Saturated chloride vapour in an exhaust line: how much metal it carries and where it drops it

PROBLEM

Chlorine corrosion of a steel exhaust part leaves a solid trichloride. I treat it as a model solid MCl₃ whose vapour holds a monomer MCl₃ and a dimer M₂Cl₆, the formula pattern of FeCl₃ and Fe₂Cl₆. The vapour parameters below are assumed, so the resulting numbers belong to the model and are not properties of iron chloride.

Dry, metal-free nitrogen enters a hot section of the line, leaves it saturated with the chloride, and then passes a colder section, which it also leaves saturated. Both sections contain the solid and run in steady state at the same total pressure.

Given conditions:
• hot section: T_h = 450 K
• cold section: T_c = 400 K
• total pressure: P = 100 kPa
• nitrogen flow: n_N = 0.03 mol/s
• running time: t = 86400 s
• atomic masses for the deposit: M = 55.845 amu (the value for Fe), Cl = 35.45 amu

Assumed vapour parameters:
• monomer pressure over the solid at T_h: p₁ = 10 Pa
• dimerisation constant at T_h: K₂ = p₂/p₁² = 0.3 Pa⁻¹
• sublimation enthalpy per mole of monomer: ΔH₁ = 120 kJ/mol
• sublimation enthalpy per mole of dimer: ΔH₂ = 150 kJ/mol

Find:
(a) the vapour pressures and the metal-carrying capacity in both sections;
(b) the slope of the logarithm of the total chloride pressure against 1/T at T_h;
(c) the mass of MCl₃ deposited in the cold section during t;
(d) the error in the cold chloride pressure if I extrapolate with the hot slope held constant.

SOLUTION

Premises. The gas is ideal, the solid has unit activity, and monomer, dimer and solid are in equilibrium at each section's outlet. Both sublimation enthalpies are constant between T_c and T_h. Nitrogen does not react with the chloride.

Step 1: the two equilibria

I write each sublimation for one mole of the vapour species formed:

MCl₃(s) ⇌ MCl₃(g), enthalpy ΔH₁
2 MCl₃(s) ⇌ M₂Cl₆(g), enthalpy ΔH₂

With x = 1/T, the van 't Hoff equation gives

d ln p₁/dx = −ΔH₁/R
d ln p₂/dx = −ΔH₂/R

where R is the gas constant. Subtracting twice the first line from the second gives the slope of K₂ = p₂/p₁²:

d ln K₂/dx = −(ΔH₂ − 2ΔH₁)/R

So K₂ has its own temperature dependence, and I must not carry its hot value into the cold section.

Step 2: pressures and capacity, part (a)

A monomer carries one metal atom and a dimer carries two. The metal-carrying capacity, expressed as a pressure of metal atoms, is therefore

C = p₁ + 2p₂

while the chloride's contribution to the total pressure is

p = p₁ + p₂.

In the hot section:

p₂ = K₂p₁² = 0.3 Pa⁻¹ × (10 Pa)² = 30 Pa
p = 40 Pa
C = 70 Pa

For the cold section I integrate the van 't Hoff lines from T_h to T_c:

1/T_c − 1/T_h = 2.78 × 10⁻⁴ K⁻¹
p₁ = 10 Pa × exp(−4.01) = 0.182 Pa
p₂ = 30 Pa × exp(−5.01) = 0.200 Pa
p = 0.381 Pa
C = 0.581 Pa

As a check, the integrated slope of K₂ gives 6.07 Pa⁻¹ at T_c, and K₂p₁² returns the same cold p₂.

The composition moves in a direction that K₂ alone would not suggest. On cooling, K₂ rises because ΔH₂ < 2ΔH₁. Yet the dimer mole fraction in the chloride vapour falls from 0.750 to 0.524, because p₂/p₁ has the slope −(ΔH₂ − ΔH₁)/R and ΔH₂ > ΔH₁. The drop in p₁ outweighs the rise in K₂ in the product p₂/p₁ = K₂p₁.

Step 3: slope of the total chloride pressure, part (b)

I differentiate the sum and divide by it:

d ln p/dx = (dp₁/dx + dp₂/dx)/(p₁ + p₂)
= −(p₁ΔH₁ + p₂ΔH₂)/[R(p₁ + p₂)]

With the mole fractions y₁ = p₁/p and y₂ = p₂/p, which count the chloride vapour without the nitrogen, this becomes

d ln(p₁ + p₂)/d(1/T) = −(y₁ΔH₁ + y₂ΔH₂)/R.

At T_h, y₁ = 0.250 and y₂ = 0.750, so the mean enthalpy is

H = y₁ΔH₁ + y₂ΔH₂ = 142.5 kJ/mol

and the slope is −H/R = −1.714 × 10⁴ K.

The capacity has a different slope, because each dimer enters it twice:

d ln C/dx = −(p₁ΔH₁ + 2p₂ΔH₂)/[R(p₁ + 2p₂)]

Its effective enthalpy at T_h is 145.7 kJ/mol. A slope taken from total pressures is thus not the slope of the metal load.

Step 4: metal flow and deposit, part (c)

In an ideal mixture the molar flows are in the ratio of the partial pressures. The nitrogen has the partial pressure P − p₁ − p₂, so the flow of metal atoms in moles per second is

F = n_N (p₁ + 2p₂)/(P − p₁ − p₂).

Leaving the hot section:

F_h = 0.03 mol/s × 70 Pa/(100 kPa − 40 Pa) = 2.10 × 10⁻⁵ mol/s

Leaving the cold section:

F_c = 0.03 mol/s × 0.581 Pa/(100 kPa − 0.381 Pa) = 1.74 × 10⁻⁷ mol/s

The difference stays behind as solid. One mole of metal forms one mole of MCl₃, with molar mass

M_s = N_A(m_M + 3m_Cl) = 162.20 g/mol

where N_A is the Avogadro constant. The deposited mass is

m = (F_h − F_c) t M_s
= (2.08 × 10⁻⁵ mol/s) × (86400 s) × (162.20 g/mol)
= 292 g.

The fraction of the incoming metal that passes the cold section is F_c/F_h = 0.830 %.

Had I read the whole chloride pressure as monomer, I would have used p in place of C in the numerator of F. The true hot metal flow is larger than that reading by the factor C/p = 1 + y₂ = 1.75.

Step 5: extrapolating with one slope, part (d)

Holding H at its hot value gives the cold estimate

p_est = 40 Pa × exp[−H(1/T_c − 1/T_h)/R] = 0.342 Pa,

against 0.381 Pa from the two separate species. The estimate is low by 10.2 %.

The sign of this error follows from the curvature. From the slopes of p₁ and p,

dy₁/dx = y₁(H − ΔH₁)/R = y₁y₂(ΔH₂ − ΔH₁)/R,

and dy₂/dx = −dy₁/dx. Hence

dH/dx = −y₁y₂(ΔH₂ − ΔH₁)²/R
d² ln p/dx² = y₁y₂(ΔH₂ − ΔH₁)²/R².

The second derivative is positive whenever both species are present and ΔH₁ ≠ ΔH₂. The plot of ln p against 1/T is then convex and lies above its tangent, so under the stated premises a constant-slope extrapolation underestimates the chloride pressure on either side of the starting temperature.

The relative shortfall of the constant-slope estimate, 1 − p_est/p, is plotted against the cold-section temperature T_c, with T_h = 450 K, p₁ = 10 Pa and K₂ = 0.3 Pa⁻¹ at T_h, ΔH₁ = 120 kJ/mol and ΔH₂ = 150 kJ/mol held fixed. It is zero at T_h and grows increasingly fast on cooling, reaching 10.2 % at 400 K.

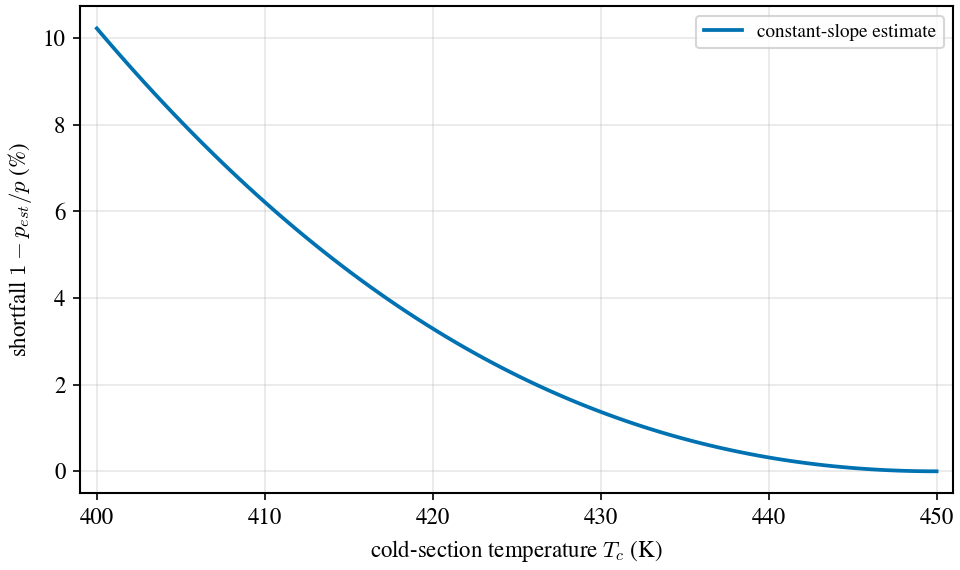

RESULTS

(a) Capacity: 70 Pa hot, 0.581 Pa cold.
(b) Slope of ln p against 1/T at T_h: −1.714 × 10⁴ K.
(c) Deposit in the cold section: 292 g of MCl₃ in 86400 s.
(d) Constant-slope estimate of the cold chloride pressure: low by 10.2 %.